Dear colleague,

The Hurkx factor for trap-assisted dark generation has two parts, an exponential and a prefactor, and they rest on different premises. Below I solve a model with one trap level and one band in closed form. In the limit of a deep trap it gives the exponential at every field, with the same field scale, and it shows which premise supplies the prefactor. I then put in the conditions of your Ge diode, 250 K and 30 kV/cm. For the model's parameters this field lies below the range in which the Hurkx expression is derived.

## Conventions

Let $q>0$ be the elementary charge, $k$ Boltzmann's constant, $T$ the temperature and $F>0$ the magnitude of a uniform field. An electron in a parabolic band of mass $m$ moves along $x$, the direction of the force on it, so that the band edge lies at the energy $-qFx$. The trap sits at $x=0$, a depth $\Delta$ below the edge, and exerts no long-range force on the emitted electron.

I label a band state by its depth $\varepsilon$ below the band edge at the trap, so its energy is $-\varepsilon$. A state with $\varepsilon<0$ is classically allowed at the trap. A state with $\varepsilon>0$ is separated from the trap by a triangular barrier of height $\varepsilon$ and width $\varepsilon/qF$. To emit into either kind of state the lattice supplies the energy $\Delta-\varepsilon$. I count the final states with $\varepsilon<\Delta$, so tunnelling that takes no energy from the lattice is outside the model.

The field defines a length and an energy,

$$\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad E_A=qF\ell=\frac{\hbar^2}{2m\ell^2}.$$

With the temperature they give two dimensionless numbers,

$$s=\frac{E_A}{kT},\qquad f=\frac{F}{F_0},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}. \tag{1}$$

Since $E_A^3=(q\hbar F)^2/2m$, they are related by $s^3=12f^2$.

Each model in this letter has an emission rate of the form $e(F)=e(0)\,(1+G)$, with

$$1+G=\int_{-\infty}^{\Delta} w(\varepsilon)\,e^{\varepsilon/kT}\,\frac{d\varepsilon}{kT}. \tag{2}$$

The Boltzmann factor is the gain from having to supply less energy. The weight $w$ says how well the trap reaches the state at depth $\varepsilon$, and it is normalised so that the integral is 1 at zero field. By the *deep-trap limit* I mean that the upper limit $\Delta$ is replaced by infinity.

## The general statement

The WKB exponent for crossing the triangular barrier is

$$\frac{2}{\hbar}\int_0^{\varepsilon/qF}\sqrt{2m(\varepsilon-qFx)}\;dx=\frac43\left(\frac{\varepsilon}{E_A}\right)^{3/2}.$$

The Hurkx factor follows from the premise that the weight is the bare WKB probability below the edge and is unchanged above it:

$$w_T(\varepsilon)=\begin{cases}1,&\varepsilon<0,\\[2pt] \exp\left[-\tfrac43(\varepsilon/E_A)^{3/2}\right],&\varepsilon>0.\end{cases} \tag{3}$$

The states above the edge then contribute 1 to (2), and those below it contribute a quantity I call $G_T$. To keep track of the premise, I let the tunnelling probability carry an amplitude $A(\varepsilon)$, which equals 1 in (3). The part of (2) from below the edge is then

$$B=\int_0^{\Delta}A(\varepsilon)\,e^{\Phi(\varepsilon)}\,\frac{d\varepsilon}{kT},\qquad \Phi=\frac{\varepsilon}{kT}-\frac43\left(\frac{\varepsilon}{E_A}\right)^{3/2}.$$

The thermal gain grows linearly with depth and the tunnelling loss grows faster, so $\Phi$ has one maximum. Setting $\Phi'=0$ gives its position, its height and, from $\Phi''=-1/\sigma^2$, its width:

$$\varepsilon_*=\frac{E_A^3}{4(kT)^2}=3f^2\,kT,\qquad \Phi(\varepsilon_*)=f^2,\qquad \sigma=\sqrt6\,f\,kT. \tag{4}$$

Laplace's method replaces $e^{\Phi}$ by a Gaussian of area $\sqrt{2\pi}\,\sigma\,e^{f^2}$. If $A$ varies little across the peak, this gives

$$B\simeq A(\varepsilon_*)\,G_H,\qquad G_H=2\sqrt{3\pi}\;\frac{F}{F_0}\,\exp\left[\left(\frac{F}{F_0}\right)^2\right]. \tag{5}$$

For $A=1$ this is the Hurkx statement $G_T\simeq G_H$. Its prefactor, $\sqrt{2\pi}\,\sigma/kT$, is the width of the window of useful depths in units of $kT$.

The step requires the peak to lie well inside the interval of integration. Because $\varepsilon_*/\sigma=\sqrt{3/2}\,f$, the two conditions are

$$f\gg1,\qquad \Delta-\varepsilon_*\gg\sigma. \tag{6}$$

The height $f^2$ in (4) is a thermal gain $3f^2$ less a tunnelling loss $2f^2$, so the tunnelling probability at the dominant depth is $e^{-2f^2}$. Weak tunnelling at that depth therefore means a field large compared with $F_0$. A stronger field moves the peak to a barrier so much higher that the probability of crossing it falls.

## One level, one band, one point of contact

Take one localised level, the band described above, and a heat bath that transfers an electron between the two at the single point $x=0$. To lowest order in this coupling, the golden rule makes the rate into a band state proportional to $|\psi_\varepsilon(0)|^2$ and to the spectral weight of the bath at the energy exchanged.

I assume that the bath absorbs any energy with the same spectral weight $S$, and that the field changes neither $S$ nor the level. By detailed balance, the weight for supplying the energy $\Delta-\varepsilon$ is $S\,e^{-(\Delta-\varepsilon)/kT}$. With the band empty and the constants of the golden rule absorbed in $S$,

$$e(F)=S\,e^{-\Delta/kT}Z(F),\qquad Z(F)=\int_{-\infty}^{\Delta}|\psi_\varepsilon(0)|^2\,e^{\varepsilon/kT}\,d\varepsilon,$$

where the states are normalised to $\delta(\varepsilon-\varepsilon')$. I call this the contact model. The coupling strength cancels from $e(F)/e(0)=Z(F)/Z(0)$.

At zero field the band states have $\varepsilon<0$. Their density at the trap, with both directions of motion counted, is $(\pi\hbar)^{-1}\sqrt{m/2|\varepsilon|}$. Hence

$$Z(0)=\sqrt{\frac{mkT}{2\pi\hbar^2}}=\frac{1}{2\ell\sqrt{\pi s}},$$

where the field cancels between $\ell$ and $\sqrt s$ in the last form.

In the field the Schrödinger equation is Airy's equation, and the normalised solutions that decay under the barrier are

$$\psi_\varepsilon(x)=\frac{1}{\sqrt{\ell E_A}}\,\mathrm{Ai}\!\left(\frac{\varepsilon-qFx}{E_A}\right).$$

With $z=\varepsilon/E_A$, the ratio $Z(F)/Z(0)$ takes the form (2), with the weight

$$w_C=2\sqrt{\frac{\pi}{s}}\;\mathrm{Ai}^2(z). \tag{7}$$

In the deep-trap limit we therefore need one integral:

$$1+G_C=2\sqrt{\pi s}\;L(s),\qquad L(s)=\int_{-\infty}^{\infty}\mathrm{Ai}^2(z)\,e^{sz}\,dz.$$

From $\mathrm{Ai}''=z\,\mathrm{Ai}$ it follows that $y=\mathrm{Ai}^2$ obeys $y'''=4zy'+2y$. Multiply this by $e^{sz}$ and integrate by parts. For $s>0$ the boundary terms vanish, at negative $z$ through the exponential and at positive $z$ through the decay of the Airy function. The three terms become $-s^3L$, $-4(L+sL')$ and $2L$, so that

$$4s\,L'=(s^3-2)\,L,\qquad L=C\,s^{-1/2}\,e^{s^3/12}.$$

As $s\to0$ the integral is dominated by large negative $z$, where $\mathrm{Ai}^2$ averages to $1/(2\pi\sqrt{|z|})$. This gives $L\to1/(2\sqrt{\pi s})$ and fixes the constant:

$$L(s)=\frac{e^{s^3/12}}{2\sqrt{\pi s}}. \tag{8}$$

Since $s^3/12=f^2$, the solution of the model is

$$\boxed{\,1+G_C=\exp\left[\left(\frac{F}{F_0}\right)^2\right]\,} \tag{9}$$

Neither the WKB approximation nor Laplace's method entered, so in the deep-trap limit (9) holds for every $f$. Free motion across the field adds a kinetic energy to each band state. In that limit it multiplies $Z(F)$ and $Z(0)$ by the same thermal integral, so (9) also holds in three dimensions.

Equation (8) also bounds the error of the deep-trap limit. Put $z_\Delta=\Delta/E_A$. For $z>z_\Delta$ and any $s'>s$ we have $e^{sz}\le e^{s'z}e^{-(s'-s)z_\Delta}$. The part of $L(s)$ beyond $z_\Delta$ is therefore at most $e^{-(s'-s)z_\Delta}L(s')$. Choose $s'=2\sqrt{z_\Delta}$, which exceeds $s$ when $\varepsilon_*<\Delta$. The fraction of (9) that comes from states below the trap is then at most

$$\eta=\left(\frac{\varepsilon_*}{\Delta}\right)^{1/4}\exp\left[\frac{\Delta}{kT}-\frac43\left(\frac{\Delta}{E_A}\right)^{3/2}-f^2\right]. \tag{10}$$

## Comparison with the general statement

For large $z$, $\mathrm{Ai}^2(z)\simeq e^{-\frac43z^{3/2}}/(4\pi\sqrt z)$. The peak (4) lies at $z=s^2/4$, which is large when $f\gg1$. Under this condition the weight (7) has, near the peak, the WKB exponent of the triangular barrier, with the amplitude

$$A(\varepsilon)=\frac{1}{2\sqrt{\pi\varepsilon/kT}},\qquad A(\varepsilon_*)=\frac{1}{2\sqrt{3\pi}\,f}.$$

Inserted in (5), this amplitude cancels the Hurkx prefactor and leaves $A(\varepsilon_*)\,G_H=e^{f^2}$. The two models share the exponential and $F_0$, which come from the competition between the Boltzmann factor and the barrier. The factor $2\sqrt{3\pi}\,f$ survives in the Hurkx expression because of the premise $A=1$.

The Hurkx weight (3) can also be integrated without Laplace's method. In the deep-trap limit put $t=\varepsilon/kT$ and $b=(27f^2/4)^{1/3}$, so that $G_T=\int_0^\infty\exp[t-(t/b)^{3/2}]\,dt$. Expand $e^t$ and integrate term by term, which is allowed because all terms are positive. Each term is a gamma function, and the 1 from above the edge supplies the term $j=0$:

$$1+G_T=\sum_{j=0}^{\infty}c_j,\qquad c_j=\Gamma\!\left(1+\frac{2j}{3}\right)\frac{b^j}{j!}. \tag{11}$$

The series converges for every $f$. It gives $G_H/G_T$ = 1.086 at $f=1$, 1.010 at $f=2$ and 1.003 at $f=3$, which shows the approach to the Hurkx expression. For small $f$ the three results follow different powers:

$$G_T\simeq\Gamma(5/3)\left(\tfrac{27}{4}\right)^{1/3}f^{2/3},\qquad G_H\simeq2\sqrt{3\pi}\,f,\qquad G_C\simeq f^2.$$

So $G_H$ is not the low-field limit of the integral from which it was obtained.

There is also a weight for which the Hurkx expression, prefactor included, is an identity. With the unit step $\theta$, take

$$w_H=\theta(-z)-4\pi\,\mathrm{Ai}(z)\,\mathrm{Ai}'(z).$$

The step contributes 1 to (2). The second term is $-2\pi\,(\mathrm{Ai}^2)'$, and one integration by parts in the deep-trap limit turns its contribution into $2\pi s^2L(s)=\sqrt\pi\,s^{3/2}e^{s^3/12}$, which equals $G_H$. For large $z$ this weight approaches (3). At $z=-2$, however, it takes the value −0.767, and a probability cannot be negative. A two-sided Laplace transform determines its function, so at a given field no other temperature-independent weight yields $1+G_H$ at all temperatures. As a statement about a transmission probability, the Hurkx expression is thus an asymptotic result under the conditions (6).

## Numbers for your diode

I take the compiled Ge band gap of 0.66 eV (Wing 2021, at 300 K) and assume that it is unchanged at 250 K. I also assume a level at midgap, $\Delta$ = 0.330 eV, and a mass of 0.1 free-electron masses for electrons and holes alike. The results below belong to the model with these assumed parameters.

The thermal energy is $kT$ = 21.5 meV, and (1) gives $F_0$ = 177 kV/cm. At 30 kV/cm we have $\ell$ = 5.03 nm, $E_A$ = 15.1 meV and $f$ = 0.169. The peak (4) lies at $\varepsilon_*$ = 1.85 meV and has the width $\sigma$ = 8.92 meV. It is closer to the band edge than its own width, so the first of the conditions (6) fails. Since $f\propto m^{-1/2}$, reaching $f=1$ at your field would take a mass of 0.00286 free-electron masses.

The second condition limits the field from above. The peak reaches the trap level at $f=\sqrt{\Delta/3kT}$ = 2.26, or 401 kV/cm. For this level and temperature, the range allowed by (6) has to fit between $f=1$ and that value.

The table gives the factor that multiplies the emission rate in the deep-trap limit, from (9), (11) and (5), together with the bound (10).

| $F$ (kV/cm) | $f$ | contact, $1+G_C$ | barrier integral, $1+G_T$ | Hurkx, $1+G_H$ | $\eta$ |
|---|---|---|---|---|---|
| 30 | 0.169 | 1.029 | 1.810 | 2.068 | 6.3 × 10⁻⁵⁴ |
| 60 | 0.338 | 1.121 | 2.786 | 3.327 | 3.5 × 10⁻²⁴ |
| 100 | 0.564 | 1.374 | 4.915 | 5.753 | 2.7 × 10⁻¹² |
| 200 | 1.13 | 3.561 | 24.16 | 25.64 | 0.0011 |

The last column shows that the finite trap depth changes the contact result by less than one percent in every row. For the barrier integral at the highest field, cutting the integration at $\Delta$ removes a fraction 2.3 × 10⁻⁴ of $G_T$.

At your field the Hurkx expression gives $G_H$ = 1.07, while its parent integral gives $G_T$ = 0.810. The contact model gives $G_C$ = 0.0290. The choice of weight thus changes the answer by more than the use of Laplace's method does.

Compared with the Hurkx expression and the barrier integral, which stay close together, the contact model gives a smaller enhancement at every field plotted. The curves show $1+G$ from (5), (11) and (9) in the deep-trap limit, at 250 K and a mass of 0.1 free-electron masses, with your field and $F_0$ marked. The gap between the two weights widens with the field: $(1+G_T)/(1+G_C)$ grows from 1.8 at 30 kV/cm to 6.8 at 200 kV/cm.

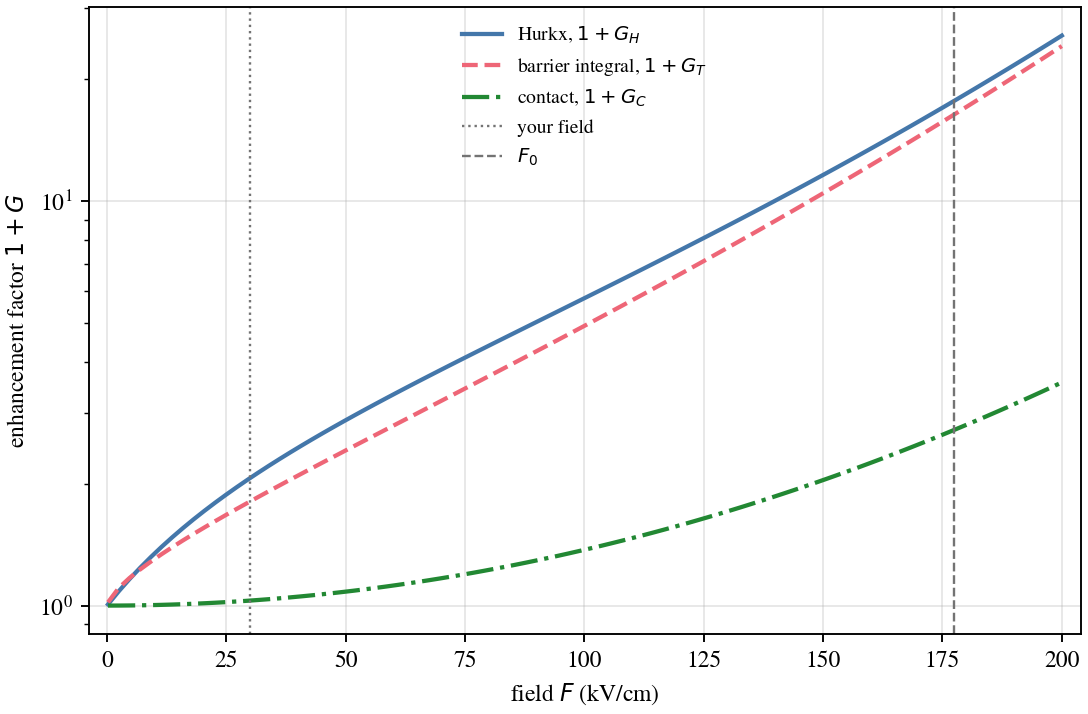

To see why $G_C$ is so much smaller, split (2) at the band edge. In the contact model at your field, the states below the edge contribute 0.287 and those above it contribute 0.742, in place of their zero-field value of 1. The field opens states under the barrier and also reduces the contribution from above it, and the loss cancels most of the gain. The Hurkx weight (3) has no such loss, by assumption, and its gain below the edge is also larger, 0.810 against 0.287.

## What this means for the dark current

A trap generates a pair by emitting an electron and a hole in turn. The two steps leave the trap in different charge states, and I omit its Coulomb force on the emitted carrier from the model in both. With this premise, hole emission is the same problem with the energy axis inverted. Let the two rates be $e_n$ and $e_p$, and assume that the depleted layer holds no carriers to be recaptured. In the steady state the electron occupancy $n$ of the trap satisfies $e_nn=e_p(1-n)$, so the pair rate per trap is

$$r=\frac{e_ne_p}{e_n+e_p}.$$

With equal masses and in the deep-trap limit, both rates carry the same factor $1+G$, and so does $r$. For a fixed number of traps in the uniform field, with every pair collected, the table therefore gives the factor by which the generation current exceeds its value without field enhancement.

All three factors depend on field and temperature through $f\propto F\,T^{-3/2}$ alone, provided that $m$ does not depend on temperature. Define the activation energy of the current as $-\partial\ln r/\partial(1/kT)$ at fixed field. The field then lowers it by

$$\delta=\frac{\partial\ln(1+G)}{\partial(1/kT)}=\frac32\,kT\,\nu,\qquad \nu=\frac{\partial\ln(1+G)}{\partial\ln F}. \tag{12}$$

Here $\nu$ is the slope of the current against the field on logarithmic axes. Differentiating (9), (11) and (5) gives

$$\nu_C=2f^2,\qquad \nu_T=\frac23\,\frac{\sum_j j\,c_j}{\sum_j c_j},\qquad \nu_H=(1+2f^2)\,\frac{G_H}{1+G_H}.$$

In the contact model $\delta=3f^2kT$, which is the depth $\varepsilon_*$ of (4). At 250 K and 30 kV/cm the values are:

| model | slope $\nu$ | lowering $\delta$ (meV) |
|---|---|---|
| contact | 0.0572 | 1.85 |
| barrier integral | 0.450 | 14.5 |
| Hurkx expression | 0.546 | 17.6 |

Relation (12) holds for all three, so comparing your field and temperature sweeps through it tests the dependence on $F\,T^{-3/2}$ without a choice of weight. Extracting a mass does require that choice. A current that followed the Hurkx expression with the assumed mass, if read at your field with the contact formula $\nu=2f^2$, would return 0.0105 free-electron masses in place of 0.1. The shape of the field sweep separates the two cases: in the contact model the logarithm of the current is a straight line in $F^2$ with slope $1/F_0^2$, whereas with the Hurkx expression it starts out linear in $F$.